\section*{Inferring oxide and channel parameters from coupled phonon--plasmon energies}

Electrons in a silicon inversion layer and polar phonons of the gate oxide act on each other through the electric field at their interface. A density wave in the channel therefore has two branches, each part plasmon and part phonon. Here the energies of both branches at two wavevectors are used to infer the surface-optical phonon energy, the transverse-optical phonon energy, the electron mass and the static permittivity of the oxide.

\subsection*{The readings}

The channel holds a sheet density $n$ of 10¹³ cm$^{-2}$. The branch energies $E_\pm=\hbar\omega_\pm$ below were made for this exercise from the model of the next section. They are rounded as data are, so each rounding error lies within a half-width $h$ of 0.05 meV.

\begin{center}
\begin{tabular}{cccc}
reading & $q$ (nm$^{-1}$) & $E_+$ (meV) & $E_-$ (meV)\\
1 & 0.02 & 59.9 & 29.1\\
2 & 0.06 & 64.9 & 46.6\\
3 & 0.04 & 61.7 & 40.0
\end{tabular}
\end{center}

Readings 1 and 2 enter the inference. Reading 3 is kept back to test its prediction. The wavevectors and the density are taken as free of error until their influence is derived below.

\subsection*{Premises}

\begin{itemize}
\item The electrons form a sheet of zero thickness at $z=0$, with an isotropic in-plane mass $m$ and no damping. The long-wavelength limit $qv_F\ll\omega$ holds, where $v_F$ is the Fermi velocity, so the pressure of the gas is left out.
\item Silicon fills $z<0$ and the oxide fills $z>0$. For an oxide of thickness $t$ this means $qt\gg1$.
\item The field is electrostatic, which requires $q$ to be much larger than the wavevector of light at the same frequency in either medium.
\item Silicon has a frequency-independent relative permittivity $\kappa_s$ of 11.7, the compiled static value of the Ioffe Institute at 300 K.
\item The oxide is a model gate oxide with one undamped polar mode and an assumed high-frequency relative permittivity $\kappa_\infty$ of 2.5. The inferred values belong to this model and are not material constants of SiO$_2$.
\end{itemize}

With static permittivity $\kappa_0>\kappa_\infty$ and transverse-optical frequency $\omega_{TO}$, the oxide responds as
\begin{equation}
\kappa_{ox}(\omega)=\kappa_\infty+\frac{(\kappa_0-\kappa_\infty)\,\omega_{TO}^2}{\omega_{TO}^2-\omega^2}.
\label{eq:oxide}
\end{equation}
SI units are used, $\varepsilon_v$ is the vacuum permittivity, and the electron charge is $-e$ with $e>0$.

\subsection*{From the field to the two branches}

Let the potential be $\phi(x,z,t)=\phi_0e^{-q|z|}e^{i(qx-\omega t)}$ with $q>0$. It satisfies Laplace's equation on both sides and is continuous at the sheet. The jump of the normal displacement equals the sheet charge density $\sigma$, so at $z=0$
\begin{equation}
\varepsilon_v q\,[\kappa_s+\kappa_{ox}(\omega)]\,\phi=\sigma .
\label{eq:jump}
\end{equation}

The electrons obey $m\,\partial_t v=e\,\partial_x\phi$, and continuity gives $\partial_t\delta n=-n\,\partial_xv$. Eliminating the velocity yields
\begin{equation}
\partial_t^2\delta n=-\frac{ne}{m}\,\partial_x^2\phi
\quad\Longrightarrow\quad
\delta n=-\frac{neq^2}{m\omega^2}\,\phi .
\end{equation}
The sheet charge is $\sigma=-e\,\delta n=ne^2q^2\phi/(m\omega^2)$. Inserting it in \eqref{eq:jump} gives the condition for a free oscillation:
\begin{equation}
\kappa_s+\kappa_{ox}(\omega)=\frac{ne^2q}{\varepsilon_v m\omega^2}.
\label{eq:disp}
\end{equation}

Define the plasmon frequency without the phonon response, and the surface-optical frequency without the electrons:
\begin{equation}
\omega_p^2=\frac{ne^2q}{\varepsilon_v m(\kappa_s+\kappa_\infty)},
\qquad
\omega_{SO}^2=\omega_{TO}^2\,\frac{\kappa_s+\kappa_0}{\kappa_s+\kappa_\infty}.
\label{eq:defs}
\end{equation}
Multiplying \eqref{eq:disp} by $\omega^2(\omega_{TO}^2-\omega^2)/(\kappa_s+\kappa_\infty)$ and collecting powers leads to
\begin{equation}
\omega^4-(\omega_{SO}^2+\omega_p^2)\,\omega^2+\omega_p^2\omega_{TO}^2=0 .
\label{eq:quad}
\end{equation}
This is quadratic in $\omega^2$. The sum and product of its roots are
\begin{equation}
\omega_+^2+\omega_-^2=\omega_{SO}^2+\omega_p^2,
\qquad
\omega_+\omega_-=\omega_p\,\omega_{TO}.
\label{eq:vieta}
\end{equation}

At $\omega^2=\omega_{TO}^2$ the left side of \eqref{eq:quad} equals $\omega_{TO}^2(\omega_{TO}^2-\omega_{SO}^2)$, which is negative because $\kappa_0>\kappa_\infty$. Hence $\omega_-<\omega_{TO}<\omega_+$. As $\omega_p\to0$, the lower branch approaches $\omega_p\omega_{TO}/\omega_{SO}$, a plasmon screened by $\kappa_s+\kappa_0$. In the formal limit $\omega_p\to\infty$ of \eqref{eq:quad}, it approaches $\omega_{TO}$.

\subsection*{Three unknowns from four energies}

In energy units, write $\hbar^2\omega_p^2=Bq$, $E_{SO}=\hbar\omega_{SO}$ and $E_{TO}=\hbar\omega_{TO}$. For wavevector $q_j$ let $S_j=E_{j+}^2+E_{j-}^2$. The sum rule in \eqref{eq:vieta} is then a straight line in $q$, and its slope and intercept are
\begin{equation}
B=\frac{S_2-S_1}{q_2-q_1},
\qquad
E_{SO}^2=\frac{q_2S_1-q_1S_2}{q_2-q_1}.
\label{eq:line}
\end{equation}
The product rule gives $E_{j+}^2E_{j-}^2=Bq_jE_{TO}^2$ at each wavevector. The geometric mean of the two resulting estimates is
\begin{equation}
E_{TO}^2=\frac{E_{1+}E_{1-}E_{2+}E_{2-}}{B\sqrt{q_1q_2}}.
\label{eq:to}
\end{equation}
The definitions \eqref{eq:defs} convert these results to
\begin{equation}
m=\frac{\hbar^2ne^2}{\varepsilon_v(\kappa_s+\kappa_\infty)B},
\qquad
\kappa_0=(\kappa_s+\kappa_\infty)\,\rho-\kappa_s,
\qquad
\rho=\frac{E_{SO}^2}{E_{TO}^2}.
\label{eq:param}
\end{equation}

Four energies and three unknowns $B$, $E_{SO}$ and $E_{TO}$ leave one condition on the data. Dividing the product rules at the two wavevectors gives it as $G=0$, with
\begin{equation}
G=\ln\frac{E_{1+}E_{1-}}{E_{2+}E_{2-}}-\frac12\ln\frac{q_1}{q_2}.
\label{eq:G}
\end{equation}
The rounded readings give $G$ = −0.0017. This mismatch can be used to improve the data before any parameter is computed.

\subsection*{Adjusting the readings}

Treat the rounding errors as independent and uniformly distributed between $-h$ and $h$. Each then has variance
\begin{equation}
u^2=\frac1{2h}\int_{-h}^{h}x^2\,dx=\frac{h^2}{3},
\end{equation}
so $u$ is 0.029 meV. Let $i$ run over the four energies and let $g_i=\partial G/\partial E_i$. Then $g_i=1/E_i$ for reading 1 and $g_i=-1/E_i$ for reading 2. The standard uncertainty of $G$ is $u\sqrt{\Gamma}$ with $\Gamma=\sum_ig_i^2$, which comes to 0.0013.

Since all variances are equal, least squares seeks the corrections $\delta_i$ with the smallest $\sum_i\delta_i^2$ that satisfy the linearised condition $G+\sum_ig_i\delta_i=0$. A Lagrange multiplier makes $\delta_i$ proportional to $g_i$, and the condition fixes the factor:
\begin{equation}
\delta_i=-\frac{G\,g_i}{\Gamma}.
\label{eq:adjust}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
energy & correction (meV) & adjusted value (meV)\\
$E_{1+}$ & 0.013 & 59.913\\
$E_{1-}$ & 0.028 & 29.128\\
$E_{2+}$ & -0.012 & 64.888\\
$E_{2-}$ & -0.017 & 46.583
\end{tabular}
\end{center}

Every correction is smaller than $h$, so the adjusted values are compatible with the printed readings. From here on, $E_{j\pm}$, $S_j$, $g_i$ and $\Gamma$ are evaluated with the adjusted energies. Equation \eqref{eq:line} gives $B$ = 0.04856 eV$^2$\,nm.

\subsection*{How reading errors carry through}

Let the readings have small errors $\epsilon_i$. They change $G$ by $\sum_kg_k\epsilon_k$, so \eqref{eq:adjust} leaves the adjusted energies with the errors $\epsilon_i-g_i\sum_kg_k\epsilon_k/\Gamma$. For a quantity $F$ with derivatives $f_i=\partial F/\partial E_i$, the resulting error is
\begin{equation}
\delta F=\sum_i\left(f_i-\frac{\sum_kf_kg_k}{\Gamma}\,g_i\right)\epsilon_i .
\label{eq:lin}
\end{equation}
Squaring, averaging and using the independence of the errors gives
\begin{equation}
u_F^2=u^2\left[\sum_if_i^2-\frac{\left(\sum_if_ig_i\right)^2}{\Gamma}\right].
\label{eq:var}
\end{equation}
The subtracted term is the variance that the adjustment removes.

Take $F=\ln B$ first and put $\Delta=S_2-S_1$. Equation \eqref{eq:line} gives $f_i=-2E_i/\Delta$ for reading 1 and $f_i=2E_i/\Delta$ for reading 2. Each product $f_ig_i$ is $-2/\Delta$. Since $m\propto1/B$, the mass has the same relative uncertainty:
\begin{equation}
\left(\frac{u_m}{m}\right)^2=\left(\frac{u_B}{B}\right)^2
=\frac{4u^2}{\Delta^2}\left[S_1+S_2-\frac{16}{\Gamma}\right].
\label{eq:um}
\end{equation}

For $F=E_{SO}^2$ the derivatives are $2q_2E_i/(q_2-q_1)$ for reading 1 and $-2q_1E_i/(q_2-q_1)$ for reading 2. With $u(E_{SO}^2)=2E_{SO}\,u(E_{SO})$ this gives
\begin{equation}
u^2(E_{SO})=\frac{u^2}{E_{SO}^2(q_2-q_1)^2}
\left[q_2^2S_1+q_1^2S_2-\frac{4(q_1+q_2)^2}{\Gamma}\right].
\end{equation}

For $F=\ln E_{TO}^2$, equation \eqref{eq:to} gives $f_i=1/E_i+2E_i/\Delta$ for reading 1 and $f_i=1/E_i-2E_i/\Delta$ for reading 2. Let $\Gamma_j=E_{j+}^{-2}+E_{j-}^{-2}$, so that $\Gamma=\Gamma_1+\Gamma_2$. The cross terms in $\sum_if_i^2$ cancel, and
\begin{equation}
\left(\frac{2u(E_{TO})}{E_{TO}}\right)^2
=u^2\left[\Gamma+\frac{4(S_1+S_2)}{\Delta^2}
-\frac{(\Gamma_1-\Gamma_2+8/\Delta)^2}{\Gamma}\right].
\end{equation}

The static permittivity depends on the ratio $\rho$, whose numerator and denominator share the same reading errors. Their uncertainties must not be combined as if independent. The derivatives of $\ln\rho$ are
\begin{equation}
f_{1\pm}=\frac{2q_2E_{1\pm}}{(q_2-q_1)E_{SO}^2}-\frac1{E_{1\pm}}-\frac{2E_{1\pm}}{\Delta},
\qquad
f_{2\pm}=-\frac{2q_1E_{2\pm}}{(q_2-q_1)E_{SO}^2}-\frac1{E_{2\pm}}+\frac{2E_{2\pm}}{\Delta}.
\end{equation}
Equation \eqref{eq:var} turns them into $u(\ln\rho)$, and \eqref{eq:param} gives $u(\kappa_0)=(\kappa_s+\kappa_\infty)\,\rho\,u(\ln\rho)$.

\subsection*{Inferred parameters}

\begin{center}
\begin{tabular}{lcc}
parameter & value & standard uncertainty from rounding\\
$E_{SO}$ (meV) & 58.88 & 0.03\\
$E_{TO}$ (meV) & 56.00 & 0.04\\
$m/m_e$ & 0.2000 & 0.0003\\
$\kappa_0$ & 3.999 & 0.009
\end{tabular}
\end{center}

Here $m_e$ is the free-electron mass. Without the subtracted term in \eqref{eq:var}, the uncertainty of $\kappa_0$ would be 0.027. The adjustment thus reduces it by a factor of 2.9.

Equation \eqref{eq:lin} also shows how each reading affects the mass. Raising one reading by $h$ while the others stay fixed changes $m$ by these relative amounts:

\begin{center}
\begin{tabular}{lcccc}
raised reading & $E_{1+}$ & $E_{1-}$ & $E_{2+}$ & $E_{2-}$\\
change of $m$ (\%) & 0.15 & -0.18 & -0.19 & -0.03
\end{tabular}
\end{center}

The sum of their magnitudes, 0.55\%, is the linear bound on the relative mass error for any combination of rounding errors. All standard uncertainties above are proportional to $h$, so halving the rounding step halves each of them.

\subsection*{Errors outside the energy readings}

The density enters \eqref{eq:param} in $m$ alone. A relative error in $n$ becomes the same relative error in $m$ and leaves $E_{SO}$, $E_{TO}$ and $\kappa_0$ unchanged. If both wavevectors carry a common scale factor $\lambda$, then $B$ is divided by $\lambda$ and $m$ is multiplied by $\lambda$. The products $Bq_j$ stay fixed, so the other three parameters again do not change.

The assumed $\kappa_\infty$ acts differently. At fixed energies, \eqref{eq:param} gives
\begin{equation}
\frac{\partial\kappa_0}{\partial\kappa_\infty}=\rho,
\qquad
\frac{\partial\ln m}{\partial\kappa_\infty}=-\frac1{\kappa_s+\kappa_\infty}.
\end{equation}
Raising $\kappa_\infty$ by an assumed 0.1 raises $\kappa_0$ by 0.11 and lowers $m$ by 0.70\% to first order. Both shifts exceed the corresponding standard uncertainties from rounding.  The two phonon energies do not depend on $\kappa_\infty$, because \eqref{eq:line} and \eqref{eq:to} do not contain it.

\subsection*{Testing the result on the third reading}

Solving \eqref{eq:quad} for the energies gives
\begin{equation}
E_\pm^2=\frac12\left[E_{SO}^2+Bq\pm\sqrt{(E_{SO}^2+Bq)^2-4BqE_{TO}^2}\right].
\end{equation}
At $q_3$ the inferred parameters predict $E_+$ = 61.73 meV and $E_-$ = 39.98 meV. Both lie within $h$ of the readings that were kept back.

The plot below shows both branches for the inferred $B$, $E_{SO}$ and $E_{TO}$ at the fixed density $n$ = 10¹³ cm$^{-2}$, together with all three readings and the plasmon energy $\hbar\omega_p$ without phonon response. The uncoupled plasmon crosses $E_{TO}$ and $E_{SO}$, whereas the coupled branches stay on either side of $E_{TO}$. The lower branch lies below the uncoupled plasmon throughout.

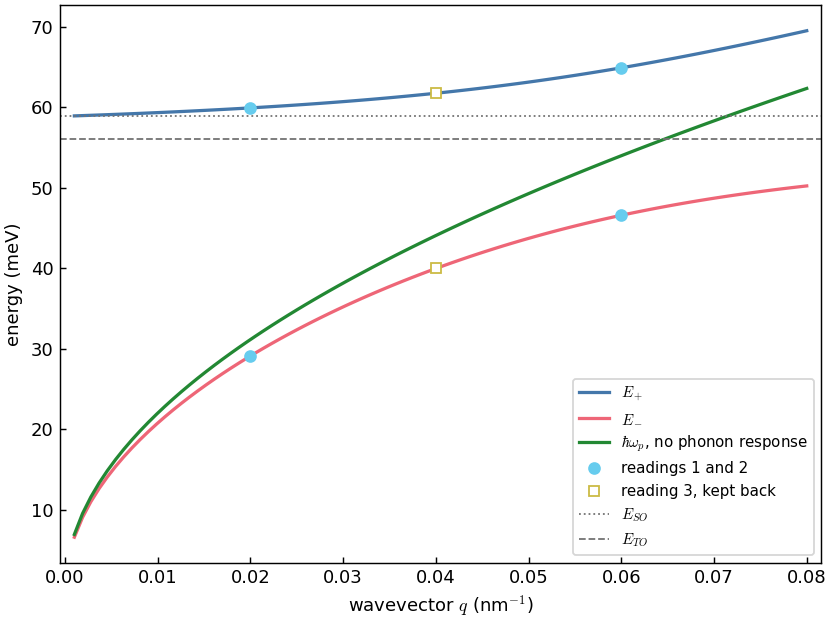

The product rule also shows the cost of ignoring the coupling. Suppose $E_{1-}$ is read as the energy $\hbar\omega_p$ of a plasmon without phonon response. The mass obtained from \eqref{eq:defs} is then too large by the factor
\begin{equation}
\frac{m_{\rm app}}{m}=\frac{Bq_1}{E_{1-}^2}=\frac{E_{1+}^2}{E_{TO}^2}.
\end{equation}
This factor exceeds 1 because $E_{1+}>E_{TO}$. For the adjusted readings it is 1.14, an error larger than the rounding bound on the mass found above.